# Wet-to-dry and carbide-to-silicon parabolic rate ratios: solution key

## Problem

A planar film of SiO₂ grows on silicon or on silicon carbide, either in dry O₂ or in steam carried by argon from a bubbler. The film thickness is $x$ and the time is $t$. The parabolic constant $B$ is defined by $x^2-x_0^2=Bt$, where $x_0$ is the thickness at $t=0$. The superscripts w and d mean wet and dry.

(a) Find the number $\nu$ of oxidant molecules consumed per SiO₂ formula unit in the four cases. (3 marks)

(b) Find the oxidant flux, and state what it means that oxidant diffusion alone limits growth. (4 marks)

(c) Derive $B$. (3 marks)

(d) Show that

$$\frac{B^{\mathrm w}}{B^{\mathrm d}}=\frac{(DC^*)_{\mathrm{H_2O}}}{2\,(DC^*)_{\mathrm{O_2}}}\ \text{ on both substrates},\qquad \frac{B_{\mathrm{SiC}}}{B_{\mathrm{Si}}}=\frac23\ \text{ in both ambients.}$$

(4 marks)

(e) Find the first correction to $B$ from the oxidant stored in the film. (3 marks)

(f) Evaluate the ratios and the four constants for steam at 0.8 atm and 1150 °C. (3 marks)

## Premises and conventions

1. **Chemistry.** All silicon stays in the film as SiO₂. All carbon leaves as CO, and all hydrogen from consumed water leaves as H₂.
2. **Film.** The oxide is dense and planar, with $n$ formula units per volume. The value of $n$ is the same in all four cases.
3. **Transport.** The oxidant is O₂ or H₂O. It obeys Fick's law in the oxide with a constant diffusivity $D$. Its concentration in oxide that is in equilibrium with the gas is $C^*$. For a given oxidant, temperature and pressure, $D$ and $C^*$ do not depend on the substrate.
4. **Ambient.** The temperature and the oxidant partial pressure are constant. Argon is inert, and the steam contains no O₂.
5. **Quasi-steady state.** In parts (b) to (d) the change in the amount of oxidant stored in the film is left out of the balance. Part (e) restores it.

The coordinate $y$ is attached to the oxide. It runs from $y=0$ at the gas side to $y=x$ at the substrate. The flux $J$ counts oxidant molecules per area and time and is positive towards the substrate. The thickness $x$ is that of the oxide, so the recession of the substrate surface does not enter.

## (a) Oxidant consumed per formula unit

Let $m$ be the number of oxygen atoms that must be supplied for each SiO₂ formed. On silicon, the two atoms in SiO₂ are the whole demand, so $m=2$. On silicon carbide, each silicon atom comes with one carbon atom, which takes one more oxygen atom away as CO. Hence $m=3$.

Let $a$ be the number of oxygen atoms that one oxidant molecule delivers. For O₂, $a=2$. For H₂O, $a=1$, because the hydrogen leaves as H₂ and carries no oxygen with it. The oxygen balance is therefore

$$\nu=\frac{m}{a}. \tag{1}$$

| Substrate | Ambient | Reaction | $\nu$ |
|---|---|---|---|
| Si | dry | Si + O₂ → SiO₂ | 1 |
| Si | wet | Si + 2 H₂O → SiO₂ + 2 H₂ | 2 |
| SiC | dry | SiC + 3/2 O₂ → SiO₂ + CO | 3/2 |
| SiC | wet | SiC + 3 H₂O → SiO₂ + CO + 3 H₂ | 3 |

Each line balances in silicon, carbon, oxygen and hydrogen. On either substrate, the step from dry to wet doubles $\nu$. In either ambient, the step from silicon to silicon carbide multiplies $\nu$ by 3/2.

## (b) Flux through the film

To see what the word "alone" requires, keep the other resistances first and remove them afterwards. Four processes act in the case of silicon carbide.

- **Transfer from the gas.** If the concentration just inside the outer surface is $C_s$, a linear transfer law gives $J=h(C^*-C_s)$.
- **Diffusion of the oxidant.** In the quasi-steady state, $J$ is independent of $y$. Fick's law then gives a straight concentration profile, with $J=D(C_s-C_i)/x$, where $C_i$ is the concentration at the substrate.
- **Interface reaction.** Take a linear rate law with a reverse term driven by CO, $J=kC_i-k_rP_i$, where $P_i$ is the CO concentration in the oxide at the substrate. Hydrogen is taken not to drive a reverse reaction.
- **Escape of CO.** One CO forms per SiO₂, so the outward CO flux is $J/\nu$. With CO diffusivity $D_P$ and a CO concentration of zero at the outer surface, $J/\nu=D_PP_i/x$.

Solve each law for its concentration difference:

$$C^*-C_s=\frac Jh,\qquad C_s-C_i=\frac{Jx}{D},\qquad C_i=\frac Jk+\frac{k_r}{k}P_i,\qquad P_i=\frac{Jx}{\nu D_P}.$$

Insert the fourth relation into the third and add the first three. The intermediate concentrations $C_s$ and $C_i$ cancel:

$$C^*=J\left[\frac1h+\frac1k+\frac xD+\frac{k_r\,x}{k\,\nu D_P}\right].$$

Take $x/D$ out of the bracket and define $\kappa=k_rD/(k\nu D_P)$. The flux is

$$J=\frac{DC^*}{x}\,\frac{1}{1+\dfrac{D}{hx}+\dfrac{D}{kx}+\kappa}. \tag{2}$$

Oxidant diffusion alone limits growth when the last three terms of the denominator are negligible against 1. The terms with $h$ and $k$ fall as $1/x$, so a thick film suppresses them. The term $\kappa$ does not depend on $x$, so thickness does not suppress it. Its absence is a separate condition: CO must escape, or its reverse reaction must be slow, so that $\kappa\ll1$. For silicon there is no CO and $\kappa=0$.

In this limit,

$$J=\frac{DC^*}{x}. \tag{3}$$

This is the flux for a concentration that falls linearly from $C^*$ at the gas side to zero at the substrate.

## (c) Growth law

In a time $\mathrm dt$, an area $A$ of the interface receives $JA\,\mathrm dt$ oxidant molecules. They form $JA\,\mathrm dt/\nu$ formula units, which occupy the volume $JA\,\mathrm dt/(\nu n)$. This volume equals $A\,\mathrm dx$. With (3),

$$\frac{\mathrm dx}{\mathrm dt}=\frac{J}{\nu n}=\frac{DC^*}{\nu n\,x}. \tag{4}$$

Multiply by $2x$. The left side becomes $\mathrm d(x^2)/\mathrm dt$ and the right side is constant:

$$x^2-x_0^2=Bt,\qquad B=\frac{2DC^*}{\nu n}. \tag{5}$$

The same steps with the full flux (2) show where the omitted resistances would appear. Equation (4) is replaced by

$$\left[(1+\kappa)\frac xD+\frac1h+\frac1k\right]\frac{\mathrm dx}{\mathrm dt}=\frac{C^*}{\nu n}.$$

Multiplication by $2D$ and integration from $x_0$ to $x$ give

$$(1+\kappa)(x^2-x_0^2)+2D\left(\frac1h+\frac1k\right)(x-x_0)=Bt. \tag{6}$$

Gas transfer and interface reaction add a term linear in thickness and leave the coefficient $B$ unchanged. The back reaction of CO changes the quadratic term itself and lowers the effective parabolic constant from $B$ to $B/(1+\kappa)$.

## (d) The two ratios

Insert $\nu=m/a$ from (1) into (5):

$$B=\frac{2a\,DC^*}{m\,n}. \tag{7}$$

The ambient enters through $a$ and $DC^*$, and the substrate enters through $m$. This separation gives both results.

**Wet to dry, same substrate.** The factors $m$ and $n$ cancel. With $a=1$ for water and $a=2$ for oxygen,

$$\boxed{\frac{B^{\mathrm w}}{B^{\mathrm d}}=\frac{1\cdot(DC^*)_{\mathrm{H_2O}}}{2\cdot(DC^*)_{\mathrm{O_2}}}} \tag{8}$$

Since $m$ has cancelled, the ratio is the same for silicon and silicon carbide. The factor 1/2 expresses that a water molecule delivers half as many oxygen atoms as an oxygen molecule.

**Carbide to silicon, same ambient.** The factors $a$, $n$ and $DC^*$ cancel, the last by premise 3 at equal temperature and oxidant pressure. What remains is

$$\boxed{\frac{B_{\mathrm{SiC}}}{B_{\mathrm{Si}}}=\frac{m_{\mathrm{Si}}}{m_{\mathrm{SiC}}}=\frac23} \tag{9}$$

Since $a$ has cancelled, this ratio is the same in dry oxygen and in steam.

Three consequences follow.

- **Thickness and time.** For $x_0=0$, (5) gives $x=\sqrt{Bt}$. After equal times, the oxide on silicon carbide has $\sqrt{2/3}$ of the thickness on silicon. For equal thickness, silicon carbide needs 3/2 of the time.
- **Carbon product.** Let a fraction $\gamma$ of the carbon leave as CO₂ instead of CO. The oxygen demand becomes $m=2+(1-\gamma)+2\gamma=3+\gamma$, and (9) becomes $2/(3+\gamma)$. Ratio (8) is unchanged if $\gamma$ is the same in both ambients. If it differs, the ratio for silicon carbide gains the factor $(3+\gamma^{\mathrm d})/(3+\gamma^{\mathrm w})$.
- **Back reaction of CO.** If $\kappa$ is kept, (6) turns (9) into $\tfrac23/(1+\kappa)$. The wet-to-dry ratio for silicon carbide gains the factor $(1+\kappa^{\mathrm d})/(1+\kappa^{\mathrm w})$. The boxed results therefore rest on $\kappa\ll1$ in both ambients.

## (e) Correction for stored oxidant

Drop premise 5, keep $C=0$ at the substrate, and start from $x_0=0$. The concentration $C(y,t)$ now obeys

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial y^2},\qquad C(0,t)=C^*,\qquad C(x,t)=0,\qquad -D\left.\frac{\partial C}{\partial y}\right|_{y=x}=\nu n\frac{\mathrm dx}{\mathrm dt}.$$

The last condition contains no term for oxidant left in newly formed oxide, because $C$ vanishes there. Try $x=2\lambda\sqrt{Dt}$ with a constant $\lambda$, and

$$C=C^*\left[1-\frac{\operatorname{erf}\!\big(y/2\sqrt{Dt}\big)}{\operatorname{erf}\lambda}\right].$$

The error function of $y/2\sqrt{Dt}$ solves the diffusion equation, and both boundary values are met. The interface condition becomes

$$C^*\sqrt{\frac{D}{\pi t}}\,\frac{e^{-\lambda^2}}{\operatorname{erf}\lambda}=\nu n\,\lambda\sqrt{\frac Dt}.$$

The time cancels, which confirms the trial form. With $s=C^*/(\nu n)$,

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=s. \tag{10}$$

For small $\lambda$, use $\sqrt\pi\operatorname{erf}\lambda=2\lambda-\tfrac23\lambda^3+\dots$ and $e^{\lambda^2}=1+\lambda^2+\dots$. The left side of (10) is then $2\lambda^2+\tfrac43\lambda^4+\dots$. Writing $u=2\lambda^2$ gives $u+u^2/3+\dots=s$, and inversion gives $u=s-s^2/3+\dots$. The parabolic constant with storage is $B'=x^2/t=4\lambda^2D=2Du$. Since (5) reads $B=2Ds$,

$$B'=B\left(1-\frac s3+\dots\right). \tag{11}$$

The quasi-steady constant is thus the leading term for $C^*\ll\nu n$. For the ratio between substrates, $s_{\mathrm{SiC}}=\tfrac23s_{\mathrm{Si}}$, so

$$\frac{B'_{\mathrm{SiC}}}{B'_{\mathrm{Si}}}=\frac23\left(1+\frac{s_{\mathrm{Si}}}{9}+\dots\right).$$

## (f) Numerical illustration

The bubbler delivers steam at $p_{\mathrm{H_2O}}=$ 0.8 atm. Argon supplies the remaining 0.2 atm of a total pressure of 1 atm. The dry reference is pure O₂ at 1 atm. Both runs are at 1150 °C, which is 1423.15 K.

The dissolved concentration is modelled by a linear solubility law with an ideal gas,

$$C^*=S\,\frac{p}{k_{\mathrm B}T},$$

where $S$ is the ratio of the concentration in the oxide to that in the gas. The following parameters are assumed for a model oxide at this temperature, so the results belong to the model:

- $S_{\mathrm{H_2O}}=$ 6 and $D_{\mathrm{H_2O}}=$ 1.5 × 10⁻⁹ cm²/s,
- $S_{\mathrm{O_2}}=$ 0.01 and $D_{\mathrm{O_2}}=$ 2 × 10⁻⁸ cm²/s,
- $n=$ 2.2 × 10²² cm⁻³.

**Supply of oxidant.** The solubility law gives $C^*_{\mathrm{H_2O}}=$ 2.48 × 10¹⁹ cm⁻³ and $C^*_{\mathrm{O_2}}=$ 5.16 × 10¹⁶ cm⁻³. The products are $(DC^*)_{\mathrm{H_2O}}=$ 3.71 × 10¹⁰ cm⁻¹ s⁻¹ and $(DC^*)_{\mathrm{O_2}}=$ 1.03 × 10⁹ cm⁻¹ s⁻¹.

**Wet-to-dry ratio.** Equation (8) gives

$$\frac{B^{\mathrm w}}{B^{\mathrm d}}=\frac{(SDp)_{\mathrm{H_2O}}}{2\,(SDp)_{\mathrm{O_2}}}= 18$$

on both substrates. The factor $k_{\mathrm B}T$ has cancelled because both runs have the same temperature. The ratio is proportional to the steam pressure, so steam at 1 atm would give 22.5 with the same $S$ and $D$.

**Parabolic constants.** Equation (5), with $\nu$ from part (a), gives the constants below. The last column is $x=\sqrt{Bt}$ for $x_0=0$ and $t=$ 3600 s, with diffusion alone limiting growth throughout.

| Substrate | Ambient | $B$ (nm²/s) | $x$ (nm) |
|---|---|---|---|
| Si | dry | 9.38 | 184 |
| Si | wet | 169 | 779 |
| SiC | dry | 6.25 | 150 |
| SiC | wet | 113 | 636 |

In each ambient, the constant for silicon carbide divided by that for silicon is 0.667, which is 2/3 to the printed figures.

The oxidation time $t$ is varied in the plot of $x=\sqrt{Bt}$ for the four cases, with $x_0=0$, a temperature of 1150 °C, steam at 0.8 atm and dry O₂ at 1 atm held fixed. On logarithmic axes the four lines are parallel, so the thickness ratios do not change with time. The wet line lies above the dry line by the factor 4.24 on both substrates, and the line for silicon carbide lies below that for silicon by the factor $\sqrt{2/3}$ in both ambients.

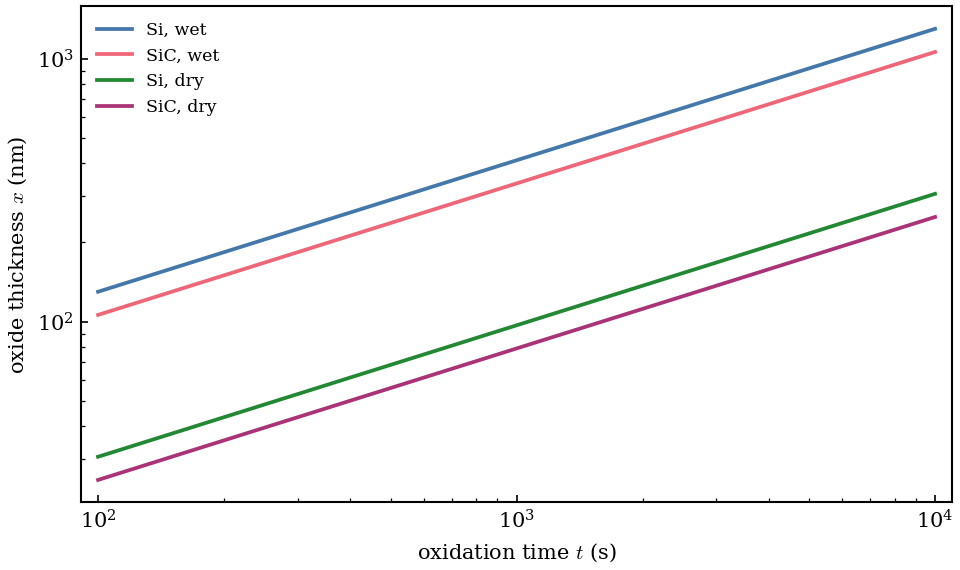

**Stored oxidant.** For wet oxidation of silicon carbide, $s=C^*/(3n)=$ 3.75 × 10⁻⁴. By (11), storage lowers $B$ by the fraction $s/3=$ 1.25 × 10⁻⁴. In this model the quasi-steady constant therefore differs from the one with storage by less than one part in a thousand.